\section*{Question}

A circular Si MOS dot holds two electrons of isotropic in-plane mass $m^*$, confined to the oxide interface by a potential $m^*\omega^2\rho^2/2$ per electron, where $\rho$ is the distance from the dot centre. Valley splitting is constant and intervalley Coulomb scattering is omitted. Let $r$ be the electron separation, $m$ the relative angular momentum, and
\begin{equation}
G=\frac{e^2}{4\pi\varepsilon},\qquad a_B=\frac{\hbar^2}{m^*G}.
\end{equation}
The relative state near contact is $r^{|m|}e^{im\varphi}(1+cr+\dots)$. Find $c$ for two spin triplets:
\begin{itemize}
\item $T_1$: both electrons in the lower valley, $|m|=1$;
\item $T_v$: one electron in each valley, antisymmetric valley factor, $m=0$.
\end{itemize}
Can a finite oscillator-product basis reproduce $c$?

\section*{Wrong attempt (no marks for $T_v$)}

``Both spin factors are symmetric. Therefore both orbital factors are antisymmetric, and both states have the triplet cusp
\begin{equation}
c(T_1)=c(T_v)=\frac{1}{3a_B}.\text{''}
\end{equation}

\section*{Symptom}

Insert $f=1+r/(3a_B)$ into the $m=0$ relative Hamiltonian. Since $\nabla^2 f=1/(3a_Br)$ and $\hbar^2/(m^*a_B)=G$,
\begin{equation}
\frac{Hf}{f}=\frac{G}{r}-\frac{G}{3r}+O(1)=\frac{2G}{3r}+O(1).
\end{equation}
An eigenstate has constant $Hf/f$, so this pole rules out the answer for $T_v$.

\section*{Faulty line}

``Therefore both orbital factors are antisymmetric.'' Antisymmetry applies to the product of spin, valley and orbital factors. In $T_v$ the valley factor supplies the sign change, so the orbital factor is symmetric. Exchange multiplies the relative state by $(-1)^m$, which permits $m=0$.

\section*{Mended derivation}

The reduced mass is $m^*/2$, so
\begin{equation}
H=-\frac{\hbar^2}{m^*}\nabla^2+\frac{G}{r}+\frac{m^*\omega^2r^2}{4}.
\end{equation}
The Laplacian annihilates $r^{|m|}e^{im\varphi}$. On the next term it gives
\begin{equation}
\nabla^2\!\left(r^{|m|+1}e^{im\varphi}\right)=(2|m|+1)\,r^{|m|-1}e^{im\varphi}.
\end{equation}
The terms of order $r^{|m|-1}$ in $H\psi=E\psi$ must cancel:
\begin{equation}
-\frac{\hbar^2}{m^*}(2|m|+1)c+G=0
\quad\Rightarrow\quad
c=\frac{1}{(2|m|+1)a_B}.
\end{equation}
Hence
\begin{equation}
c(T_1)=\frac{1}{3a_B},\qquad c(T_v)=\frac{1}{a_B}.
\end{equation}

\textbf{Basis.} Oscillator products with a common centre and length $b$ are polynomials in the electron coordinates times $e^{-R^2/b^2-r^2/(4b^2)}$, with $\mathbf R$ the centre of mass measured from that common centre. At fixed $\mathbf R$, the component of angular momentum $m$ contains only the powers $r^{|m|},r^{|m|+2},\dots$ A finite sum therefore has $c=0$ wherever its leading coefficient is nonzero, and leaves the whole pole $G/r$. The answer is no, for both triplets.

\section*{Size of the error}

For charges at the plane between two half-spaces, $\varepsilon$ is the mean of the two permittivities. The model uses $\varepsilon_{\mathrm{Si}}/\varepsilon_0=$ 11.7 (compiled 300 K value, Ioffe Institute), an assumed oxide value of 3.9 and an assumed mass $m^*=$ 0.19 $m_e$. Then $a_B=$ 2.17 nm.

\begin{center}
\begin{tabular}{lccc}
State & Wrong $c$ (nm$^{-1}$) & Correct $c$ (nm$^{-1}$) & Error \\ \hline
$T_1$, $|m|=1$ & 0.153 & 0.153 & $0$ \\
$T_v$, $m=0$ & 0.153 & 0.460 & $-2/3$
\end{tabular}
\end{center}

The single-valley triplet is unaffected by the slip. For the valley triplet in the same dot, $c$ is too small by a factor of 3, and the spurious pole $2G/(3r)$ has strength 123 meV\,nm.

The cancellation of the $1/r$ terms that fixes $c(T_v)$ can be checked by plotting $r\,Hf/f$ for $f=1+cr$ and $m=0$, with $a_B=$ 2.17 nm and the oscillator term, which vanishes at contact, left out. The value at $r=0$ is the strength of the remaining pole: it is zero for $c=1/a_B$, 123 meV\,nm for the wrong cusp, and the full $G=$ 185 meV\,nm for $c=0$, the contact slope of a finite oscillator basis.

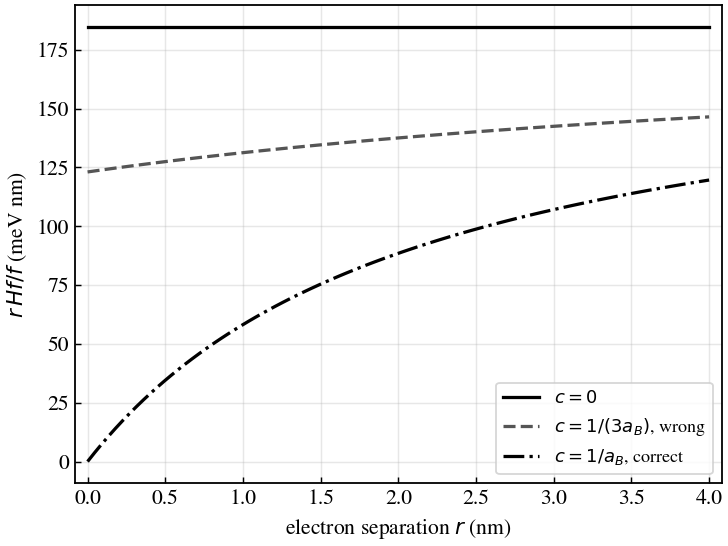

